PHONON-ASSISTED TUNNELLING BETWEEN BAND EXTREMA AT DIFFERENT k

Aim: the rate per volume at which a uniform field F takes electrons from a valence maximum at k = 0 to a conduction valley at k₀ ≠ 0, with one phonon absorbed or emitted.

1. Premises and conventions

Charge and field. e > 0 is the elementary charge. The electron's potential energy is U = −eFx with F > 0, so the force on it points to +x. Energies are counted from the valence edge at x = 0.

Bands. One valence band and g equivalent conduction valleys are kept, each with two spin states. They are parabolic, also inside the gap E_g:
  E_v(k) = −ħ²k_x²/(2m_v) − W_v
  E_c(k₀ + k) = E_g + ħ²k_x²/(2m_c) + W_c.
All masses are positive. The transverse energies are W = ħ²k_y²/(2m_y) + ħ²k_z²/(2m_z), with separate m_y and m_z for each band. Thus x is a principal axis of both bands, and all g valleys have the same masses. Define
  μ = √(m_y m_z) for each band, m_r = m_v m_c/(m_v + m_c).
The reduced mass m_r contains the masses along the field.

Potential. U varies slowly on the scale of a lattice cell. Its matrix elements between different bands are dropped.

Phonons. One branch is kept. Its energy ħω and its coupling M do not depend on wavevector near the one required. M² has the dimension energy² × volume. The occupation is N = 1/[exp(ħω/k_BT) − 1]. The coupling conserves spin and is treated to first order.

Occupation. The valence states involved are full and the conduction states involved are empty.

2. Envelope equation

Let band n have its extremum at k_n. Expand the wavefunction in Bloch states near it, with amplitudes a_k. Projection of the Schrödinger equation on the Bloch state k gives
  [E_n(k) − E] a_k + Σ_k' ⟨nk|U|nk'⟩ a_k' = 0.
Because U is smooth, its Fourier components Ũ have small wavevectors. The matrix element is then Ũ(k − k') times the overlap of the periodic Bloch parts at k and k'. Near the extremum this overlap is replaced by 1. In the normalisation volume Ω define the envelope
  χ(r) = Ω^(−1/2) Σ_k a_k exp[i(k − k_n)·r].
Multiplication by k − k_n becomes −i∇, and the convolution with Ũ becomes multiplication by U(r). Hence
  [E_n(k_n − i∇) + U(r)] χ = E χ.  (1)
The rapid factor exp(ik_n·r) has dropped out, and ∫|χ|² d³r = Σ|a_k|² = 1.

3. Envelopes in the uniform field

Write χ as a transverse plane wave times φ(x). For the conduction band (1) becomes
  φ_c'' = (2m_c/ħ²)(E_g + W_c − E − eFx) φ_c.
Define the turning point and the length
  x_c = (E_g + W_c − E)/(eF), l_c = [ħ²/(2m_c eF)]^(1/3).
Then φ_c'' = (x_c − x)φ_c/l_c³. The solution that decays to the left of x_c is proportional to Ai[(x_c − x)/l_c].

For the valence band the kinetic term has the opposite sign:
  φ_v'' = (2m_v/ħ²)(E + W_v + eFx) φ_v.
With x_v = −(E + W_v)/(eF) and l_v = [ħ²/(2m_v eF)]^(1/3), the solution that decays to the right of x_v is proportional to Ai[(x − x_v)/l_v].

Normalisation. The Airy functions obey ∫Ai(t + a)Ai(t + b)dt = δ(a − b), the integral running over all t. A change of E by δE moves the turning point by −δE/(eF). For φ = C Ai this gives
  ∫φ_E φ_E' dx = C² l δ[(E − E')/(eFl)] = C² l² eF δ(E − E').
Normalisation to δ(E − E') therefore requires C² = 1/(l² eF), with l = l_c or l_v.

4. Local density of states

Let D(x,E) be the density of states per energy, volume and spin, weighted with |χ|². The sum over transverse wavevectors is
  ∫d²k/(2π)² = [μ/(2πħ²)] ∫₀^∞ dW.
In both bands, raising W at fixed x and E increases the Airy argument by W/(eFl). Let z be the argument at W = 0. Then
  D = [μ/(2πħ²)] C² eFl ∫_z^∞ Ai²(t)dt = [μ/(2πħ²l)] f(z),  (2)
  f(z) = Ai'(z)² − z Ai(z)².
The integral is correct because Ai'' = zAi gives f' = −Ai², and because f vanishes for z → ∞.

Check in the allowed region. For z → −∞, f → √|z|/π. At distance s from the turning point (2) gives
  D → μ√(2m eFs)/(2π²ħ³),
which is the density of a parabolic band at kinetic energy eFs. This confirms C.

Deep in the forbidden region Ai² → exp(−4z^(3/2)/3)/(4π√z). Then
  f(z) → exp(−4z^(3/2)/3)/(8πz), z → ∞.  (3)
Proof: both sides tend to zero. The derivative of the right side is −(2√z + 1/z)exp(−4z^(3/2)/3)/(8πz), and its ratio to −Ai² tends to 1. L'Hôpital's rule gives (3).

5. Golden rule with a phonon

An absorbed phonon has wavevector k₀ + Q, an emitted one −(k₀ + Q). In both cases the electron gains crystal momentum ħ(k₀ + Q). The Bloch factors take up k₀, and the envelopes see exp(iQ·r). The squared matrix element is
  (M²ν/Ω) |∫χ_c* exp(iQ·r) χ_v d³r|²,
with ν = N + 1 for emission and ν = N for absorption.

Sum over Q. M and ω are constant, and the sum is extended over all Q of the normalisation volume. Then Σ_Q exp[iQ·(r − r')] = Ωδ(r − r'), and
  Σ_Q |matrix element|² = M²ν ∫|χ_c|²|χ_v|² d³r.  (4)
The transition probability is thus a sum over places, each weighted by both local densities.

Fermi's golden rule, summed over initial and final states, contains a factor 2 for conserved spin and g for the valleys. The rate per volume is
  G = (4πg/ħ) M²ν ∫dE D_v(x,E) D_c(x,E ∓ ħω).  (5)
Upper signs refer to emission, lower signs to absorption, here and below.

6. Distance between the turning points

For W_v = 0 the distance of x from the valence turning point is s = x + E/(eF). The conduction electron has energy E ∓ ħω. For W_c = 0 its turning point lies at a distance from x of
  (E_g − E ± ħω)/(eF) − x = d − s,
  d = Δ/(eF), Δ = E_g ± ħω.
Emission lengthens the forbidden path and absorption shortens it.

At fixed x, dE = eF ds. Put s = ud and insert (2) in (5):
  G = gM²ν μ_vμ_c eFd/(πħ⁵l_vl_c) ∫du f(ud/l_v) f[(1 − u)d/l_c].
The position x has dropped out, so the rate is uniform. With
  J = 2⁶π² [d²/(l_vl_c)] ∫du f(ud/l_v) f[(1 − u)d/l_c]  (6)
and d = Δ/(eF), it becomes
  G = gM²ν μ_vμ_c (eF)² J/(2⁶π³ħ⁵Δ).  (7)
The integral in (6) runs over all u.

7. Where the transition takes place

Define
  S = 4√(2m_r) Δ^(3/2)/(3ħeF).  (8)
From the definitions of l_v and d,
  (4/3)(d/l_v)^(3/2) = S√(m_v/m_r),
and likewise for c. With (3), the integrand of J for 0 < u < 1 is
  exp[−S h(u)]/[u(1 − u)],  (9)
  h(u) = √(m_v/m_r) u^(3/2) + √(m_c/m_r) (1 − u)^(3/2).

The local decay constants of the two envelopes are
  κ_v = √(2m_v eFs)/ħ, κ_c = √[2m_c eF(d − s)]/ħ.
The derivative of S h with respect to s is 2(κ_v − κ_c). The exponent is therefore stationary where the two decay constants match:
  m_v s = m_c(d − s), so u₀ = s₀/d = m_c/(m_v + m_c).  (10)
The common value is κ = √(2m_rΔ)/ħ. Since h'' > 0 between the turning points, h has its minimum and the factor exp(−Sh) its maximum there.

Value at the minimum. With 1 − u₀ = m_v/(m_v + m_c),
  h(u₀) = [√m_v m_c^(3/2) + √m_c m_v^(3/2)]/[√m_r (m_v + m_c)^(3/2)]
    = √(m_vm_c)/√[m_r(m_v + m_c)] = 1.
So the exponent is S, and m_r enters through the matching point.

Curvature:
  h''(u₀) = (3/4)[√(m_v/(m_ru₀)) + √(m_c/(m_r(1 − u₀)))] = (3/4)(m_v + m_c)/m_r.

8. The integral for large S

Let S → ∞ at fixed mass ratio. Both Airy arguments at u₀ grow, so (3) applies around u₀. At the ends h(0) = √(m_c/m_r) and h(1) = √(m_v/m_r), both above 1. Outside 0 ≤ u ≤ 1 one factor f grows as a square root, while the other decays with an exponent larger than at the nearer end. The ends and the outside are thus exponentially smaller than the surroundings of u₀. Laplace's method applies:
  J → exp(−S)/[u₀(1 − u₀)] × √[2π/(S h''(u₀))].
With 1/[u₀(1 − u₀)] = (m_v + m_c)/m_r this is
  J → √[(m_v + m_c)/m_r] √[8π/(3S)] exp(−S).  (11)

9. Result

From (8),
  √[8π/(3S)] = (2π)^(1/2) (ħeF)^(1/2)/[2^(1/4) m_r^(1/4) Δ^(3/4)].
Insert this and (11) in (7). The powers of eF add to 2 + 1/2, those of Δ to −1 − 3/4, and those of ħ to −5 + 1/2. The numerical factor is 2^(1/4)/(2⁶π^(5/2)) = 2^(−23/4)π^(−5/2). Therefore

  G_± = 2^(−23/4) π^(−5/2) g M² ν_± μ_vμ_c (m_v + m_c)^(1/2) m_r^(−3/4) ħ^(−9/2)
      × (eF)^(5/2) (E_g ± ħω)^(−7/4)
      × exp[−4(2m_r)^(1/2)(E_g ± ħω)^(3/2)/(3ħeF)],  (12)

  ν₊ = N + 1 (emission), ν₋ = N (absorption).

This is the Keldysh–Kane form: F^(5/2)M² times the phonon factor times the tunnelling exponential. Equation (12) is the leading term for S → ∞ under the premises of section 1. The transverse masses enter the prefactor alone.

Ratio of the two processes. Since N/(N + 1) = exp(−ħω/k_BT),
  G₋/G₊ = [(E_g + ħω)/(E_g − ħω)]^(7/4) exp(S₊ − S₋ − ħω/k_BT).  (13)
Absorption has the smaller phonon factor but also the smaller exponent S₋. Either process can lead, depending on F and T.

10. Illustration: a model Si₁₋ₓGeₓ tunnel transistor

Take x = 0.3, T = 300 K and a uniform field F = 1.5 × 10⁶ V/cm across the tunnel junction. The channel is a model, and all its parameters are assumed:
  gap E_g = E₀ − bx with E₀ = 1.1 eV and b = 0.4 eV;
  phonon energy ħω = 50 meV;
  masses along the field m_v = 0.3 and m_c = 0.2 electron masses;
  transverse masses μ_v = 0.3 and μ_c = 0.4 electron masses;
  g = 4 valleys;
  coupling M² = 0.0005 eV² nm³.

Gap, reduced mass and occupation: E_g = 0.980 eV, m_r = 0.120 electron masses, N = 0.169.

Equations (8) and (12) give:

  emission: Δ = 1.03 eV, S₊ = 16.5, G₊ = 8.10 × 10²² cm⁻³ s⁻¹
  absorption: Δ = 0.930 eV, S₋ = 14.1, G₋ = 1.46 × 10²³ cm⁻³ s⁻¹

In this model absorption leads, with G₋/G₊ = 1.80. The gain in the exponent outweighs the smaller phonon factor.

The plot below shows the ratio (13) against the field for three temperatures, with the gap, the phonon energy and the masses held at the values above. Absorption leads above the line of equal rates and emission below it; at T = 300 K the two exchange the lead at F = 2.00 × 10⁶ V/cm. A higher temperature moves this crossing to a higher field.

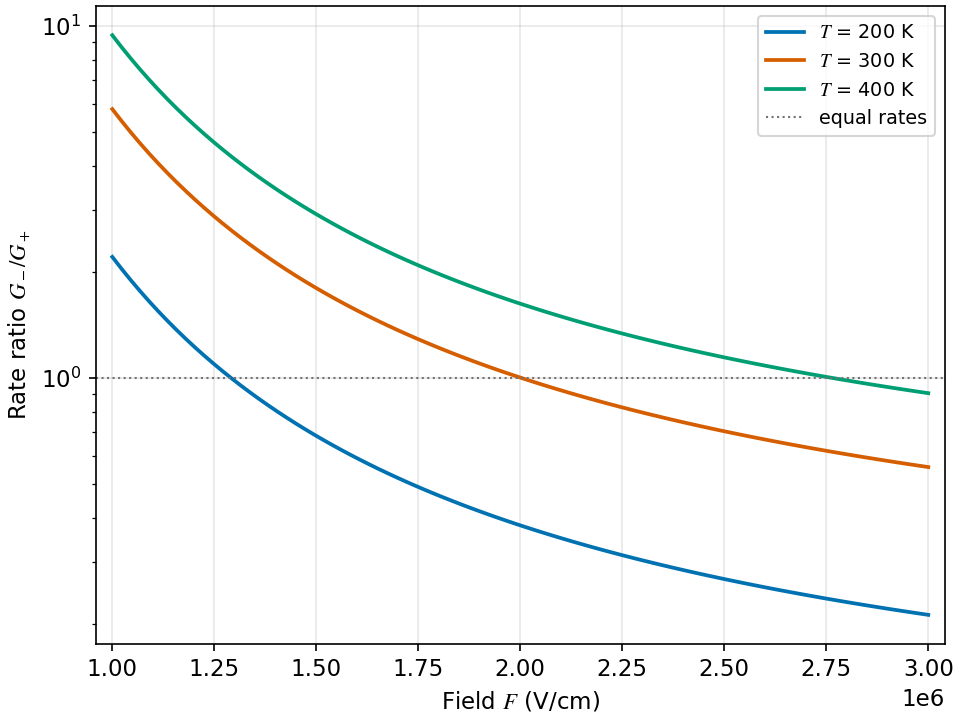

For emission the turning points are d = 6.87 nm apart. By (10) the decay constants match at s₀ = 2.75 nm from the valence turning point.

The sum is G = 2.27 × 10²³ cm⁻³ s⁻¹. Numerical integration of (6) with the full Airy functions, inserted in (7), gives 0.859 times this sum. At these values of S the leading term thus overestimates the rate of the model.

Let this uniform rate hold over an assumed thickness t = 10 nm along the field. Each transition carries one charge e through the junction. With the closed form (12), the current density is

  j = eGt = 0.0363 A/cm².